\section*{Why does the nuclear straggling formula contain no ion energy?}

I am sending 1 MeV nitrogen ions through 50 nm of titanium and want the spread in energy loss that comes from collisions with the target nuclei. For Rutherford energy transfers in a thin layer of atomic density $N$ and thickness $x$, I have the variance
\begin{equation}
\Omega^2=4\pi N x\,(Z_1Z_2e^2)^2\left(\frac{M_1}{M_1+M_2}\right)^2 .
\end{equation}
A faster ion can hand over more energy in one collision, so where did the ion energy go? Could someone derive this in two ways that do not lean on each other, and say what each one assumes?

\section*{Answer}

The energy cancels because two effects compensate. The largest possible transfer grows in proportion to the ion energy $E$, while the impact parameter needed for a violent collision shrinks as $1/E$. The variance contains the square of their product. Route 1 shows this with classical orbits and randomly placed atoms. Route 2 uses the Coulomb wave function and a transport equation.

\subsection*{Conventions}

Index 1 is the ion and index 2 the target atom, which is at rest before the collision. The ion has speed $v$, with $E=M_1v^2/2$. I write
\begin{equation}
C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad
\mu=\frac{M_1M_2}{M_1+M_2},\qquad
T_m=\frac{2\mu^2v^2}{M_2}=\frac{4M_1M_2}{(M_1+M_2)^2}\,E .
\end{equation}
In Gaussian units $C$ is simply $Z_1Z_2e^2$, the form in your formula. $T$ is the kinetic energy given to the target atom in one collision, and $T_m$ is its value in a head-on collision: the relative momentum $\mu v$ is then reversed, so the atom receives the momentum $2\mu v$.

A bare Coulomb force acts at every distance, which makes the mean loss diverge. Each route therefore starts with a cutoff on weak collisions, which keeps the mean and the variance finite. The cutoff is held fixed while $E$ grows, and that is the high-energy limit in which your formula holds.

\subsection*{Route 1: classical orbits and randomly placed atoms}

\textbf{One collision.} Let $b$ be the impact parameter and $\theta$ the deflection angle of the relative motion. The orbit is symmetric about the line from the force centre to the point of closest approach. Measure the polar angle $\varphi$ from that line. It runs from $-(\pi-\theta)/2$ to $(\pi-\theta)/2$.

The relative momentum keeps its magnitude $\mu v$ and turns by $\theta$, so it changes by $\Delta p=2\mu v\sin(\theta/2)$ along the symmetry line. The same change is the time integral of the force component along that line. Conservation of angular momentum, $r^2\,d\varphi/dt=vb$, turns the time integral into an angular one:
\begin{equation}
2\mu v\sin\frac{\theta}{2}
=\int\frac{C}{r^2}\cos\varphi\,dt
=\frac{C}{vb}\int_{-(\pi-\theta)/2}^{(\pi-\theta)/2}\cos\varphi\,d\varphi
=\frac{2C}{vb}\cos\frac{\theta}{2}.
\end{equation}
Hence
\begin{equation}
\tan\frac{\theta}{2}=\frac{p}{b},\qquad p=\frac{C}{\mu v^2}.
\end{equation}
The target atom started at rest and receives momentum of magnitude $\Delta p$. Its energy is
\begin{equation}
T(b)=\frac{(\Delta p)^2}{2M_2}=T_m\sin^2\frac{\theta}{2}=\frac{T_m}{1+b^2/p^2}.
\end{equation}
The length $p$ is thus the impact parameter at which the transfer is half its maximum.

\textbf{Many atoms.} Take a piece of the layer with area $A$ around the ion's straight track. It contains $n=NAx$ atoms, placed independently and uniformly. Set $T(b)=0$ for $b>b_c$, with $b_c$ fixed. The total loss is the sum of the $n$ independent contributions $T(b_i)$, so the variances add:
\begin{equation}
\Omega^2=n\left[\frac{1}{A}\int T^2\,d^2b-\left(\frac{1}{A}\int T\,d^2b\right)^2\right]
=Nx\left[\int T^2\,d^2b-\frac{1}{A}\left(\int T\,d^2b\right)^2\right].
\end{equation}
Both integrals are finite; the second needs $b_c$ for this. The last term vanishes as $A$ grows, leaving
\begin{equation}
\Omega^2=Nx\int_0^{b_c}T(b)^2\,2\pi b\,db .
\end{equation}

\textbf{The integral.} With $s=b^2/p^2$,
\begin{equation}
\int_0^{b_c}T^2\,2\pi b\,db
=\pi p^2T_m^2\int_0^{b_c^2/p^2}\frac{ds}{(1+s)^2}
=\pi (pT_m)^2\,\frac{b_c^2}{b_c^2+p^2}.
\end{equation}
The product in front no longer contains the speed:
\begin{equation}
pT_m=\frac{C}{\mu v^2}\,\frac{2\mu^2v^2}{M_2}=\frac{2C\mu}{M_2}=\frac{2CM_1}{M_1+M_2}.
\end{equation}
Therefore
\begin{equation}
\Omega^2=4\pi NxC^2\left(\frac{M_1}{M_1+M_2}\right)^2\frac{b_c^2}{b_c^2+p^2}.
\end{equation}
Since $p\propto 1/E$, the last fraction tends to 1 at high energy, and your formula remains.

\subsection*{Route 2: Coulomb waves and a transport equation}

This route uses neither an orbit nor an impact parameter.

\textbf{One collision.} Let $k=\mu v/\hbar$ and $\eta=C/(\hbar v)$. The Schr\"odinger equation of the relative motion is
\begin{equation}
\nabla^2\psi+k^2\psi-\frac{2\eta k}{r}\psi=0 .
\end{equation}
For a beam along $z$, try $\psi=e^{ikz}g(u)$ with $u=r-z$. The needed derivatives are $|\nabla u|^2=2u/r$, $\nabla^2u=2/r$ and $\partial u/\partial z=-u/r$. Inserting them and multiplying by $r/2$ gives
\begin{equation}
u\,g''+(1-iku)\,g'-\eta k\,g=0 .
\end{equation}
In the variable $w=iku$ this is Kummer's equation, and its solution regular at $u=0$ is $g={}_1F_1(-i\eta;1;iku)$. Its standard expansion for large $ku$ is
\begin{equation}
g\simeq\frac{(-iku)^{i\eta}}{\Gamma(1+i\eta)}\left[1+\frac{\eta^2}{iku}+\dots\right]
+\frac{e^{iku}(iku)^{-i\eta-1}}{\Gamma(-i\eta)}\left[1+\dots\right].
\end{equation}
After multiplication by $e^{ikz}$, the first part has the phase factor $e^{ikz}$ of the incident beam, apart from a logarithmic phase. The second has the factor $e^{ikr}$ of an outgoing spherical wave. The powers $(-iku)^{i\eta}$ and $(iku)^{-i\eta}$ both have modulus $e^{\pi\eta/2}$, which drops out of the ratio. With $u=2r\sin^2(\theta/2)$, the scattering amplitude $f$ satisfies
\begin{equation}
|f|=\left|\frac{\Gamma(1+i\eta)}{\Gamma(-i\eta)}\right|\frac{1}{2k\sin^2(\theta/2)}
=\frac{\eta}{2k\sin^2(\theta/2)},
\end{equation}
because $\Gamma(1+i\eta)=i\eta\,\Gamma(i\eta)$ and $|\Gamma(i\eta)|=|\Gamma(-i\eta)|$. The square of $|f|$ is the Rutherford cross section per solid angle. No condition on the size of $\eta$ was needed.

\textbf{From angle to energy.} The momentum transfer is $2\hbar k\sin(\theta/2)$, so the recoil energy is $T=T_m\sin^2(\theta/2)$. Then $2\pi\sin\theta\,d\theta=4\pi\,dT/T_m$, and
\begin{equation}
\frac{d\sigma}{dT}=\frac{\eta^2}{4k^2}\,\frac{T_m^2}{T^2}\,\frac{4\pi}{T_m}
=\frac{\pi\eta^2T_m}{k^2T^2}
=\frac{2\pi C^2}{M_2v^2}\,\frac{1}{T^2}.
\end{equation}
Planck's constant has cancelled.

\textbf{Many collisions.} Let $F(\Delta,s)$ be the probability density for a total loss $\Delta$ at depth $s$. Drop transfers below a fixed $T_c$, so that the collision rate is finite. Collisions move ions from loss $\Delta-T$ to $\Delta$ and from $\Delta$ to $\Delta+T$:
\begin{equation}
\frac{\partial F(\Delta,s)}{\partial s}
=N\int_{T_c}^{T_m}\frac{d\sigma}{dT}\left[F(\Delta-T,s)-F(\Delta,s)\right]dT .
\end{equation}
Define $W_j=\int_{T_c}^{T_m}T^j(d\sigma/dT)\,dT$. Multiplying the transport equation by $\Delta$ or $\Delta^2$ and integrating over $\Delta$ yields
\begin{equation}
\frac{d\langle\Delta\rangle}{ds}=NW_1,\qquad
\frac{d\langle\Delta^2\rangle}{ds}=N\left(2\langle\Delta\rangle W_1+W_2\right).
\end{equation}
The variance is $\langle\Delta^2\rangle-\langle\Delta\rangle^2$. In its derivative the terms with $W_1$ cancel, so it grows at the constant rate $NW_2$. It starts from zero at the surface, hence
\begin{equation}
\Omega^2=NxW_2=Nx\,\frac{2\pi C^2}{M_2v^2}\,(T_m-T_c)
=4\pi NxC^2\left(\frac{M_1}{M_1+M_2}\right)^2\left(1-\frac{T_c}{T_m}\right).
\end{equation}
The last step used $T_m=2\mu^2v^2/M_2$. At fixed $T_c$ the bracket tends to 1 as $E$ grows, which gives the same formula again.

\subsection*{Your nitrogen ions}

I treat your film as a model layer with an assumed density of 50 atoms per nm$^3$. The masses are 14.003 amu and 47.867 amu, and the charge numbers are 7 and 22. The formula gives
\begin{equation}
\Omega=\text{8.90 keV}.
\end{equation}

To see the approach to the limit, assume cutoffs $b_c=$ 0.01 nm in route 1 and $T_c=$ 100 eV in route 2. The table lists the factor by which each cutoff multiplies the limiting variance per unit depth.

\begin{center}
\begin{tabular}{lcc}
Ion energy & Route 1: $b_c^2/(b_c^2+p^2)$ & Route 2: $1-T_c/T_m$\\
\hline
10 keV & 0.3275 & 0.9857\\
100 keV & 0.9799 & 0.9986\\
1 MeV & 0.9998 & 0.9999
\end{tabular}
\end{center}

The two cutoffs remove different sets of collisions at the listed energies, so the columns differ there. Both tend to 1.

Which impact parameters supply the variance, and what changes when the ion energy grows? For nitrogen in titanium at the three energies of the table, the plot shows the route 1 contribution per unit of $\ln b$ before the cutoff is applied, divided by the limiting variance. A higher energy moves the curve to smaller $b$ but leaves its height and area unchanged, so the fixed cutoff $b_c=$ 0.01 nm, which removes most of the area at 10 keV, removes almost none at 1 MeV.

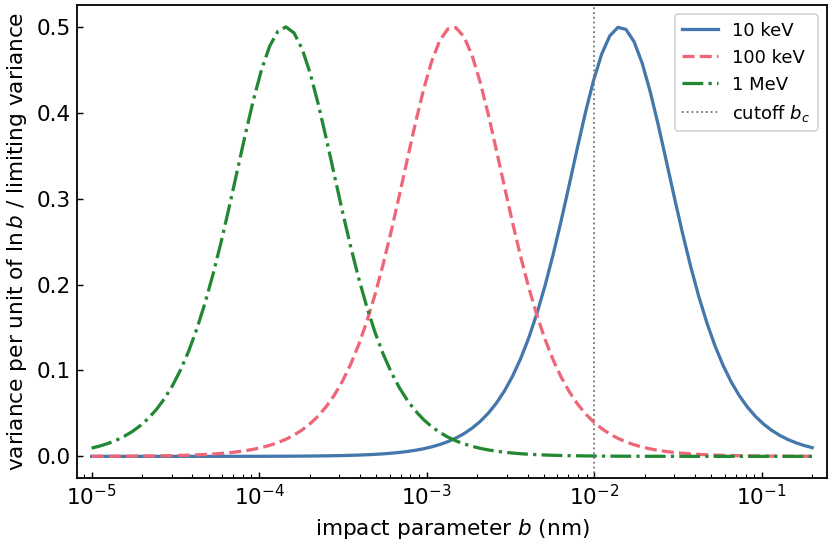

There is one trap in reading $\Omega$ as a peak width. In route 1, collisions with $b<p$ supply half of the limiting variance, as setting $b_c=p$ shows. These are the collisions with $T>T_m/2$. Here $p=$ 0.143 pm and $T_m=$ 700 keV, and the expected number of such collisions is $Nx\pi p^2$ per ion. That makes 1.61 for every ten thousand ions. Half of the variance therefore comes from a few ions that each lose a large part of their energy.

The mean loss in route 1 is
\begin{equation}
\langle\Delta\rangle=Nx\int_0^{b_c}T\,2\pi b\,db
=\pi Nxp^2T_m\ln\left(1+\frac{b_c^2}{p^2}\right),
\end{equation}
which is 0.959 keV for the assumed $b_c$. This is smaller than $\Omega$. A Gaussian with this mean and the standard deviation $\Omega$ would assign negative losses to 45.7 \% of the ions, although every $T$ is positive. So $\Omega$ is the root-mean-square spread of a skewed distribution in this layer.

\subsection*{What each route assumes}

\textbf{Both routes} take non-relativistic, elastic two-body collisions between distinguishable point charges, with target atoms at rest. The ion crosses the layer on a straight track of length $x$, and $v$ is the same in every collision. That is the meaning of ``thin''. For the 1 MeV ions in the model layer, the mean nuclear loss found in route 1 is less than one hundredth of $E$. Energy loss to electrons is left out, so $\Omega^2$ is the nuclear part of the variance.

\textbf{Route 1} also assumes that
\begin{itemize}
\item the relative motion follows a classical orbit with a definite impact parameter;
\item the atoms are placed independently and uniformly, which excludes the ordered rows of a crystal;
\item the force is Coulombic for $b<b_c$, and collisions farther out transfer nothing.
\end{itemize}

\textbf{Route 2} also assumes that
\begin{itemize}
\item the relative motion obeys the Schr\"odinger equation with a pure Coulomb potential, for any value of $\eta$;
\item successive collisions are independent, with a rate per unit depth set by $N$ and the cross section, whatever the earlier losses were;
\item transfers below $T_c$ are dropped.
\end{itemize}

In both routes the ion energy leaves the result for the same reason: $\Omega^2$ is set by $(pT_m)^2$, and the factor $1/E$ in $p$ cancels the factor $E$ in $T_m$.